\section*{Dressed states and the AC Stark shift}

\subsection*{Model and conventions}

Our atom has two levels, $|g\rangle$ at energy $0$ and $|e\rangle$ at energy $\hbar\omega_0>0$, with no decay and no permanent dipole moment. A classical, linearly polarised field $\mathcal E(t)=\mathcal E_0\cos\omega t$, uniform across the atom, couples to it through $-\hat d\,\mathcal E(t)$, where $\hat d$ is the dipole component along the field. We choose the phase of $|e\rangle$ so that $\langle e|\hat d|g\rangle=-d$ with $d>0$. Then
\begin{equation}\label{eq:H}
H(t)=\hbar\omega_0|e\rangle\langle e|+\hbar\Omega\cos\omega t\,\bigl(|e\rangle\langle g|+|g\rangle\langle e|\bigr),
\qquad \Omega=\frac{d\,\mathcal E_0}{\hbar}.
\end{equation}
The Rabi frequency $\Omega$ and the detuning $\Delta=\omega-\omega_0$ are angular frequencies. Red detuning means $\Delta<0$ and blue detuning $\Delta>0$. Matrices are written in the order $(g,e)$.

\subsection*{Problem 1: The rotating frame}

Write $|\psi\rangle=c_g|g\rangle+c_e\,\mathrm e^{-i\omega t}|e\rangle$. Find the Hamiltonian that governs $(c_g,c_e)$, and make it time independent for $\Omega,|\Delta|\ll\omega$.

\paragraph{Solution.}
Insert the state into the Schr\"odinger equation. The derivative of $\mathrm e^{-i\omega t}$ lowers the upper diagonal energy from $\hbar\omega_0$ to $\hbar(\omega_0-\omega)=-\hbar\Delta$. The couplings contain $\cos\omega t\;\mathrm e^{\mp i\omega t}=(1+\mathrm e^{\mp2i\omega t})/2$, so
\begin{equation}
i\hbar\frac{d}{dt}\begin{pmatrix}c_g\\c_e\end{pmatrix}
=\hbar\begin{pmatrix}0&\frac{\Omega}{2}(1+\mathrm e^{-2i\omega t})\\[2pt]
\frac{\Omega}{2}(1+\mathrm e^{2i\omega t})&-\Delta\end{pmatrix}
\begin{pmatrix}c_g\\c_e\end{pmatrix}.
\end{equation}
For $\Omega,|\Delta|\ll\omega$ the amplitudes change little during one period $\pi/\omega$ of this matrix. The rotating-wave approximation (RWA) replaces the matrix by its average over that period:
\begin{equation}\label{eq:HR}
H_{\mathrm R}=\hbar\begin{pmatrix}0&\Omega/2\\ \Omega/2&-\Delta\end{pmatrix}.
\end{equation}

\subsection*{Problem 2: The dressed states}

Find the eigenvalues of $H_{\mathrm R}$ and its eigenvectors, the semiclassical dressed states.

\paragraph{Solution.}
Define $W=\sqrt{\Delta^2+\Omega^2}$ and a mixing angle $0\le\theta\le\pi/2$ by
\begin{equation}\label{eq:theta}
\cos2\theta=-\frac{\Delta}{W},\qquad \sin2\theta=\frac{\Omega}{W},\qquad\text{so that}\qquad \tan2\theta=-\frac{\Omega}{\Delta}.
\end{equation}
Separating the trace gives
\begin{equation}
H_{\mathrm R}=-\frac{\hbar\Delta}{2}\,\mathbf 1+\frac{\hbar W}{2}
\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}.
\end{equation}
By the angle-difference formulas, the last matrix maps $(\sin\theta,\cos\theta)$ to itself and $(\cos\theta,-\sin\theta)$ to its negative. In the rotating frame, therefore,
\begin{equation}\label{eq:dressed}
\begin{aligned}
|+\rangle&=\sin\theta\,|g\rangle+\cos\theta\,|e\rangle, & E_+&=\tfrac{\hbar}{2}(-\Delta+W),\\
|-\rangle&=\cos\theta\,|g\rangle-\sin\theta\,|e\rangle, & E_-&=\tfrac{\hbar}{2}(-\Delta-W).
\end{aligned}
\end{equation}
The dressed energies are split by $\hbar W$. At fixed $\Omega$ the splitting is smallest on resonance, where it equals $\hbar\Omega$ and $\theta=\pi/4$.

\subsection*{Problem 3: Which dressed state is occupied?}

The atom starts in $|g\rangle$. Within the RWA, find its state when (a) the field is switched on suddenly at $t=0$, and (b) $\Omega(t)$ rises smoothly from zero at fixed $\Delta\ne0$.

\paragraph{Solution.}
(a) The initial state is $|g\rangle=\sin\theta\,|+\rangle+\cos\theta\,|-\rangle$. Each component acquires its own phase, so $c_e=\sin\theta\cos\theta\,(\mathrm e^{-iE_+t/\hbar}-\mathrm e^{-iE_-t/\hbar})$ and
\begin{equation}
|c_e|^2=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}.
\end{equation}
Both dressed states are occupied, and their beat is the Rabi oscillation.

(b) Expand the state as $a_+|+\rangle+a_-|-\rangle$ in the instantaneous dressed basis. Equation~\eqref{eq:dressed} gives $d|\pm\rangle/dt=\pm\dot\theta\,|\mp\rangle$, and hence
\begin{equation}
i\dot a_\pm=\frac{E_\pm}{\hbar}\,a_\pm\pm i\dot\theta\,a_\mp,
\qquad \dot\theta=-\frac{\Delta\,\dot\Omega}{2W^2},
\end{equation}
where $\dot\theta$ follows from Eq.~\eqref{eq:theta}. By the adiabatic theorem the atom follows one dressed state if the envelope varies on a time scale long compared with $1/W$ and the coupling is small compared with the gap:
\begin{equation}\label{eq:eta}
\eta=\frac{|\dot\theta|}{W}=\frac{|\Delta\,\dot\Omega|}{2W^3}\ll1.
\end{equation}
As $\Omega\to0$, the angle $\theta$ tends to $0$ for red detuning and to $\pi/2$ for blue detuning. The atom therefore follows $|-\rangle$ for $\Delta<0$ and $|+\rangle$ for $\Delta>0$.

\subsection*{Problem 4: The light shift at large detuning}

Find the energy shift of the state that grows out of $|g\rangle$, and expand it for $|\Delta|\gg\Omega$.

\paragraph{Solution.}
The unperturbed energy is zero, so the shift is $E_-$ for $\Delta<0$ and $E_+$ for $\Delta>0$. With $W=|\Delta|\sqrt{1+\Omega^2/\Delta^2}$ both cases become
\begin{equation}
\delta E_g=\frac{\hbar\Delta}{2}\left(\sqrt{1+\frac{\Omega^2}{\Delta^2}}-1\right)
=\frac{\hbar\Omega^2}{4\Delta}-\frac{\hbar\Omega^4}{16\Delta^3}+\dots
\end{equation}
The second term is smaller than the first by the factor $\Omega^2/(4\Delta^2)$. For $|\Delta|\gg\Omega$ the AC Stark shift in the RWA is thus
\begin{equation}\label{eq:rwa}
\delta E_g\simeq\frac{\hbar\Omega^2}{4\Delta}.
\end{equation}
Red light lowers the ground level and blue light raises it. The trace of $H_{\mathrm R}$ does not depend on $\Omega$, so the upper level shifts by $-\delta E_g$.

\subsection*{Problem 5: Beyond the RWA}

Drop the premise $|\Delta|\ll\omega$. Find the shift of the lower level to second order in $\Omega$ from the full Hamiltonian~\eqref{eq:H}, and the condition for adiabatic following.

\paragraph{Solution.}
By Floquet's theorem, a time-periodic Hamiltonian has solutions that are a periodic state times $\mathrm e^{-i\varepsilon t/\hbar}$. The shift is the quasi-energy $\varepsilon$ on the branch that tends to zero with $\Omega$. Each action of the coupling exchanges $g$ and $e$ and changes the harmonic by one, so we write
\begin{equation}
|\psi\rangle=\mathrm e^{-i\varepsilon t/\hbar}\Bigl(\sum_{n\ \mathrm{even}}u_n\mathrm e^{in\omega t}|g\rangle+\sum_{n\ \mathrm{odd}}u_n\mathrm e^{in\omega t}|e\rangle\Bigr).
\end{equation}
Comparing harmonics in the Schr\"odinger equation gives
\begin{equation}\label{eq:ladder}
\varepsilon u_n=\hbar D_nu_n+\frac{\hbar\Omega}{2}(u_{n-1}+u_{n+1}),
\qquad
D_n=\begin{cases}n\omega,&n\text{ even},\\ \omega_0+n\omega,&n\text{ odd}.\end{cases}
\end{equation}
Truncating this ladder to $n=0$ and $n=-1$ reproduces $H_{\mathrm R}$, because $D_{-1}=-\Delta$.

Assume $\Omega\ll|D_n|$ for every $n\ne0$, so that nondegenerate perturbation theory applies, and set $u_0=1$. To first order the equations for $n=\pm1$ give
\begin{equation}\label{eq:u}
u_{\pm1}=-\frac{\Omega}{2(\omega_0\pm\omega)}.
\end{equation}
The equation for $n=0$ reads $\varepsilon=\hbar\Omega(u_{-1}+u_1)/2$, and so
\begin{equation}\label{eq:full}
\varepsilon=-\frac{\hbar\Omega^2}{4}\left[\frac{1}{\omega_0-\omega}+\frac{1}{\omega_0+\omega}\right]+O(\Omega^4).
\end{equation}
There is no cubic term: the substitution $u_n\to(-1)^nu_n$ reverses the sign of $\Omega$ in Eq.~\eqref{eq:ladder} and leaves $\varepsilon$ unchanged.

The first term in the bracket reproduces Eq.~\eqref{eq:rwa}. The second, counter-rotating term lowers the level for either sign of the detuning. At second order the ratio of the two results is independent of intensity:
\begin{equation}\label{eq:ratio}
\frac{\varepsilon}{\delta E_g}=\frac{2\omega_0}{\omega_0+\omega}.
\end{equation}

For a slowly varying envelope, replacing $\varepsilon$ by $i\hbar\,d/dt$ turns Eq.~\eqref{eq:ladder} into a Schr\"odinger equation for the ladder. Its ratios of coupling to gap are, to lowest order, $|\dot u_{\pm1}/D_{\pm1}|=|\dot\Omega|/(2D_{\pm1}^2)$. Since $|D_{-1}|<D_1$, the larger ratio is $|\dot\Omega|/(2\Delta^2)$. This is $\eta$ of Eq.~\eqref{eq:eta} for $\Omega\ll|\Delta|$, so that condition carries over.

\subsection*{Problem 6: From shift to trap}

Show that $\varepsilon$ acts as a potential for an atom of mass $m$. Find the depth and the oscillation frequencies in a red-detuned paraxial Gaussian beam of power $P$, wavelength $\lambda$ and waist $w_{\mathrm f}$. Treat the motion classically, assume adiabatic following and leave out gravity.

\paragraph{Solution.}
To first order, Eq.~\eqref{eq:u} gives the induced dipole
\begin{equation}
\langle\hat d\rangle=-2d\,(u_{-1}+u_1)\cos\omega t=\alpha\,\mathcal E_0\cos\omega t,
\qquad \alpha=\frac{2d^2\omega_0}{\hbar(\omega_0^2-\omega^2)}.
\end{equation}
In terms of the polarisability $\alpha$, Eq.~\eqref{eq:full} is $\varepsilon=-\alpha\mathcal E_0^2/4$. The force on the atom is $\langle\hat d\rangle\nabla\mathcal E$. A gradient of the optical phase contributes a product of sine and cosine, which averages to zero over a period. The amplitude gradient leaves $\alpha\mathcal E_0\nabla\mathcal E_0/2=-\nabla\varepsilon$. With the intensity $I=\epsilon_0c\,\mathcal E_0^2/2$, the potential is
\begin{equation}
U=\varepsilon=-\frac{\alpha I}{2\epsilon_0c}.
\end{equation}
For red detuning $\alpha>0$, and the atom is drawn towards high intensity.

At distance $r$ from the axis and $z$ from the focus, the beam has
\begin{equation}
I=\frac{2P}{\pi w^2}\,\mathrm e^{-2r^2/w^2},\qquad
w^2=w_{\mathrm f}^2\Bigl(1+\frac{z^2}{z_{\mathrm R}^2}\Bigr),\qquad
z_{\mathrm R}=\frac{\pi w_{\mathrm f}^2}{\lambda}.
\end{equation}
Near the focus $U\simeq-U_0(1-2r^2/w_{\mathrm f}^2-z^2/z_{\mathrm R}^2)$. Matching the quadratic terms to $m(\omega_r^2r^2+\omega_z^2z^2)/2$ yields
\begin{equation}\label{eq:trap}
U_0=\frac{\alpha P}{\pi\epsilon_0c\,w_{\mathrm f}^2},\qquad
\omega_r=\sqrt{\frac{4U_0}{mw_{\mathrm f}^2}},\qquad
\omega_z=\sqrt{\frac{2U_0}{mz_{\mathrm R}^2}}.
\end{equation}

\subsection*{Problem 7: A model of $^{87}$Rb in a 1064 nm trap}

Represent $^{87}$Rb by a two-level atom of mass 87 amu, with an assumed resonance wavelength $\lambda_0=2\pi c/\omega_0$ of 780 nm and an assumed dipole matrix element $d=3\,q_ea_0$. Here $q_e$ is the elementary charge and $a_0$ the Bohr radius. All results below belong to this model atom. The beam has a wavelength of 1064 nm, a power of 5 W and a waist of 50 $\mu$m. Find the shift at the focus with and without the RWA, check adiabatic following, and give the trap parameters.

\paragraph{Solution.}
The peak intensity $2P/(\pi w_{\mathrm f}^2)$ is 127 kW/cm$^2$, which corresponds to a field amplitude of 9.79 kV/cm. Hence
\begin{equation}
\frac{\Omega}{2\pi}=37.6\ \text{GHz},\qquad
\frac{\Delta}{2\pi}=-103\ \text{THz},\qquad
\frac{\Omega}{|\Delta|}=3.66 \times 10^{-4}.
\end{equation}
The detuning is red, so in the RWA the atom occupies $|-\rangle$ with $\theta=1.83 \times 10^{-4}$ rad. Equation~\eqref{eq:rwa} gives $\delta E_g/h=-3.44$ MHz.

However, $|\Delta|/\omega=0.364$, so we turn to Problem 5, which does not require this ratio to be small. Its premise holds, because the smallest $|D_n|$ with $n\ne0$ is here $|D_{-1}|=|\Delta|\gg\Omega$. Equation~\eqref{eq:full} gives
\begin{equation}
\varepsilon/h=-3.975\ \text{MHz}.
\end{equation}
Numerical diagonalisation of Eq.~\eqref{eq:ladder} for $|n|\le5$ gives −3.975 MHz. By Eq.~\eqref{eq:ratio}, the RWA misses the fraction $(\omega_0-\omega)/(2\omega_0)$ of the shift, which is 13.3\,\%.

The downward shift $-\varepsilon/h$ at the focus is plotted against the laser wavelength, together with its RWA and counter-rotating parts, for $\lambda_0=780$ nm and a fixed peak intensity of 127 kW/cm$^2$. Near resonance the RWA term dominates, but it falls as $\lambda$ grows, while the counter-rotating term slowly rises. The two parts approach each other at long wavelengths, so in the limit $\omega\to0$ the RWA gives only half of the shift.

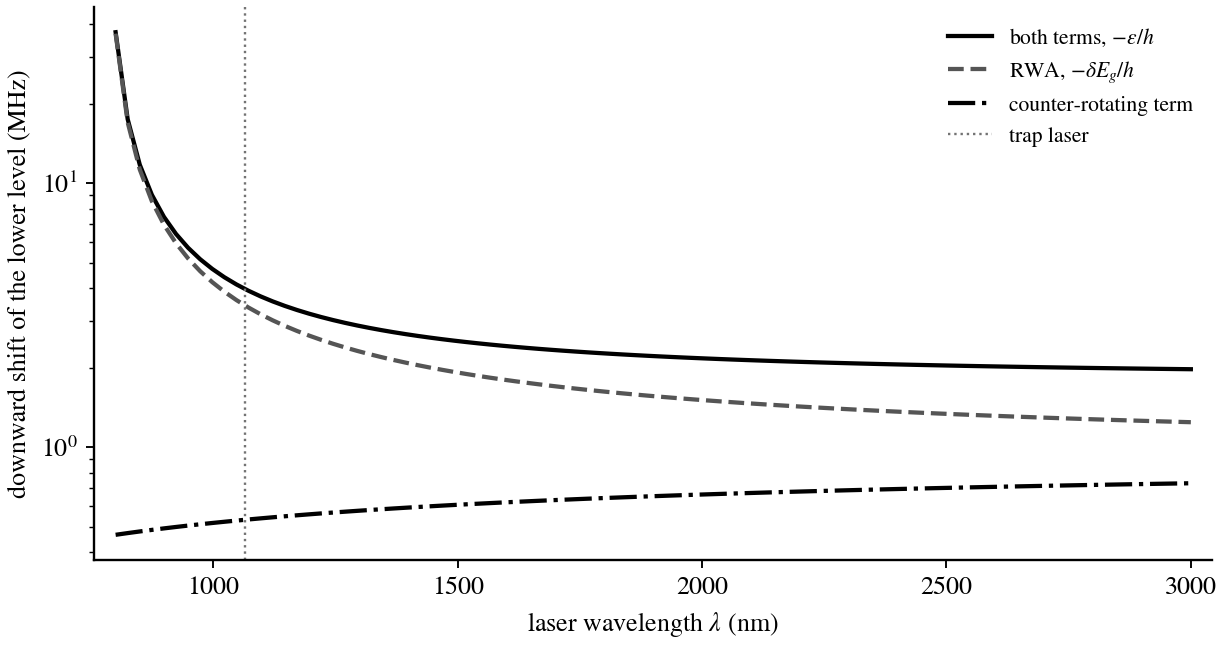

A bound atom has negative total energy, so its speed is below $v=\sqrt{2U_0/m}=0.191$ m/s, with $U_0=|\varepsilon|$ at the focus. The time scale $w_{\mathrm f}/v$ of the envelope is 0.262 ms, against $1/|\Delta|=1.55$ fs. For motion in the focal plane the Rabi frequency is $\Omega\,\mathrm e^{-r^2/w_{\mathrm f}^2}$, whose steepest slope is $\sqrt{2/\mathrm e}\;\Omega/w_{\mathrm f}$. Therefore
\begin{equation}
\eta\le\sqrt{\frac{2}{\mathrm e}}\;\frac{\Omega\,v}{2w_{\mathrm f}\Delta^2}=9.3 \times 10^{-16},
\end{equation}
and the adiabatic condition is met.

Finally, the model polarisability is $\alpha=666\times4\pi\epsilon_0a_0^3$, and the Rayleigh length is $z_{\mathrm R}=7.38$ mm. Equation~\eqref{eq:trap} gives the depth and frequencies of the trap:
\begin{equation}
\frac{U_0}{k_{\mathrm B}}=191\ \mu\text{K},\qquad
\frac{\omega_r}{2\pi}=860\ \text{Hz},\qquad
\frac{\omega_z}{2\pi}=4.12\ \text{Hz}.
\end{equation}